## Worked problem: resist thickness for a permitted transmitted dose

### Statement

Phosphorus ions of 1 MeV strike a wafer at normal incidence. Photoresist covers the areas that are to stay undoped. The dose, meaning the number of ions that enter the resist per unit area, is $\Phi$ = 2 × 10¹³ cm$^{-2}$. At most $\Phi_t$ = 10⁹ cm$^{-2}$ may pass through the resist into the wafer.

The resist is a model material. For the stated ion and energy it has an assumed mean projected range $R_m$ = 1800 nm and an assumed projected straggle (standard deviation of the stopping depth) $s_m$ = 200 nm. The energy enters the calculation through these two parameters.

The following premises hold:

- In resist of unlimited thickness the stopping depths follow a Gaussian, far into its tail as well.
- The depth of each ion increases until the ion stops, in the resist and in the wafer.
- The point considered is far from any resist edge, and the resist keeps its thickness during the implant.

**(a)** Derive the transmitted fraction $T$ for a resist of thickness $d$, and find the thickness at which the transmitted dose equals $\Phi_t$.

**(b)** The resist is locally thinner than the value from (a) by $\delta$ = 100 nm. Find the dose transmitted there, and the nominal thickness that keeps to the limit at every point if the shortfall nowhere exceeds $\delta$.

**(c)** In another coating the thickness $t$ varies slowly over the wafer, with a normal distribution of mean $D$ and standard deviation $s_t$ = 60 nm. The limit $\Phi_t$ now applies to the transmitted dose averaged over the masked area. Find $D$, and the share of the masked area in which the local transmitted dose exceeds $\Phi_t$.

### Solution

#### (a) Transmitted fraction and thickness

Let $x$ be the depth below the resist surface. In resist of unlimited thickness, the concentration of stopped ions is

$$
n(x)=\frac{\Phi}{\sqrt{2\pi}\,s_m}\exp\!\left[-\frac{(x-R_m)^2}{2s_m^2}\right].
$$

The prefactor has the unit cm$^{-2}$/cm = cm$^{-3}$, as a concentration must. The Gaussian is normalised over the whole line, so that $\int_{-\infty}^{\infty}n\,dx=\Phi$. With the present parameters it places a share 1.1 × 10⁻¹⁹ of the dose at $x<0$. These ions are counted as not transmitted.

Now let the resist end at $x=d$. Down to this depth an ion moves as it would in the unlimited resist. Because its depth increases until it stops, it crosses the plane $x=d$ exactly when its stopping depth in the unlimited resist would exceed $d$. Having crossed, it does not return. The transmitted fraction is therefore

$$
T(d)=\frac{1}{\Phi}\int_d^{\infty}n(x)\,dx .
$$

The substitution $u=(x-R_m)/(\sqrt2\,s_m)$, with $dx=\sqrt2\,s_m\,du$, gives

$$
T(d)=\frac{1}{\sqrt\pi}\int_{(d-R_m)/(\sqrt2 s_m)}^{\infty}e^{-u^2}\,du
=\frac12\,\operatorname{erfc}\!\left(\frac{d-R_m}{\sqrt2\,s_m}\right),
$$

where $\operatorname{erfc}(z)=(2/\sqrt\pi)\int_z^\infty e^{-u^2}du$.

The function $\operatorname{erfc}$ falls strictly from 2 to 0 along the real line. It thus has an inverse, $\operatorname{erfcinv}$, on the interval from 0 to 2. Solving for the thickness yields

$$
d=R_m+\sqrt2\,s_m\,\operatorname{erfcinv}(2T).
$$

The permitted fraction is

$T=\Phi_t/\Phi$ = (10⁹ cm$^{-2}$)/(2 × 10¹³ cm$^{-2}$) = 5.00 × 10⁻⁵.

The equation $\operatorname{erfc}(u_0)=2T$ has the numerical root $u_0$ = 2.7511. Hence

$d$ = 1800 nm + $\sqrt2$ × (200 nm) × 2.7511 = **2578 nm**.

The resist must extend beyond the mean range by $\sqrt2\,u_0$ = 3.89 straggles.

#### (b) A local shortfall

At thickness $d-\delta$ the argument of $\operatorname{erfc}$ drops by $\delta/(\sqrt2\,s_m)$, so

$$
T(d-\delta)=\frac12\operatorname{erfc}\!\left(u_0-\frac{\delta}{\sqrt2\,s_m}\right).
$$

The reduction is

$\delta/(\sqrt2\,s_m)$ = (100 nm)/($\sqrt2$ × 200 nm) = 0.3536,

which leaves the argument 2.398 and the fraction $T(d-\delta)$ = 3.49 × 10⁻⁴. The local transmitted dose is

$\Phi\,T(d-\delta)$ = (2 × 10¹³ cm$^{-2}$) × 3.49 × 10⁻⁴ = **6.97 × 10⁹ cm$^{-2}$**.

This is 6.97 times the limit, although the thickness has changed by 3.9 percent.

Since $T$ decreases with thickness, the thinnest permitted point decides. It must still have the thickness $d$, so the nominal value is

$d+\delta$ = 2578 nm + 100 nm = **2678 nm**.

#### (c) A distribution of thicknesses

Assign to each ion the depth $x$ at which it would stop in unlimited resist, and the thickness $t$ at the place where it lands. The slow variation of $t$ lets each ion meet a single local thickness. The law for $x$ is the same at every place, so $x$ and $t$ are independent.

An ion is transmitted when $y=x-t$ is positive. The difference of two independent normal variables is normal. Its mean is the difference of their means, and its variance is the sum of their variances:

$$
\langle y\rangle=R_m-D,\qquad S^2=s_m^2+s_t^2 .
$$

With uniform irradiation, the average over ions equals the average over the masked area. The mean transmitted fraction is the probability that $y>0$:

$$
\overline T=\int_0^\infty\frac{1}{\sqrt{2\pi}\,S}
\exp\!\left[-\frac{(y-R_m+D)^2}{2S^2}\right]dy
=\frac12\operatorname{erfc}\!\left(\frac{D-R_m}{\sqrt2\,S}\right).
$$

This is the formula of part (a) with $s_m$ replaced by $S$. Setting $\overline T=\Phi_t/\Phi$ gives the same root $u_0$, and therefore

$$
D=R_m+\sqrt2\,S\,u_0 .
$$

The combined width is

$S$ = [(200 nm)$^2$ + (60 nm)$^2$]$^{1/2}$ = 208.8 nm,

and the mean thickness is

$D$ = 1800 nm + $\sqrt2$ × (208.8 nm) × 2.7511 = **2612 nm**.

The thickness variation thus costs an additional $D-d$ = 34.3 nm of resist. If the mean thickness were left at $d$, the averaged transmitted dose would be

$\tfrac12\Phi\operatorname{erfc}(u_0s_m/S)$ = 1.94 × 10⁹ cm$^{-2}$,

which is 1.94 times the limit.

Replacing $s_m$ by $S$ in the formula of part (a) turns the dose transmitted through uniform resist into the averaged dose; the figure shows both against the thickness or mean thickness, for $\Phi$ = 2 × 10¹³ cm$^{-2}$, $R_m$ = 1800 nm, $s_m$ = 200 nm and, for the average, $s_t$ = 60 nm. The averaged curve lies higher throughout the plotted range and reaches the limit $\Phi_t$ at 2612 nm instead of 2578 nm.

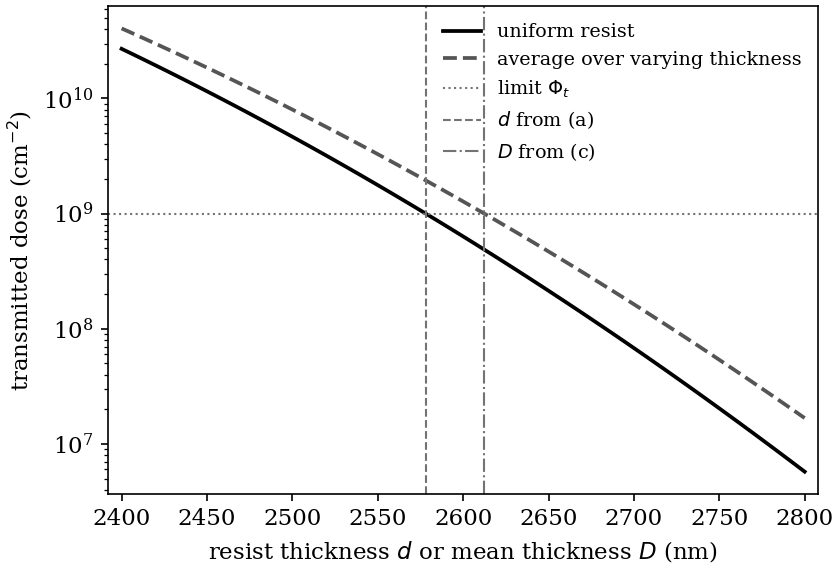

The local dose exceeds $\Phi_t$ where $t<d$. The normal law for $t$ gives the corresponding share of the area:

$$
P(t<d)=\frac12\operatorname{erfc}\!\left(\frac{D-d}{\sqrt2\,s_t}\right).
$$

Its value is **28.4 percent**. A limit on the average therefore permits local doses above that limit, whereas the nominal thickness of part (b) excludes them under its own bound on the shortfall.

### Results

| Requirement | Resist thickness |
|---|---|
| Uniform resist, transmitted dose equal to $\Phi_t$ | 2578 nm |
| Limit kept at every point, shortfall at most $\delta$ | 2678 nm |
| Limit kept on average, normal thickness distribution | mean of 2612 nm |

These thicknesses belong to the model resist with the assumed $R_m$ and $s_m$.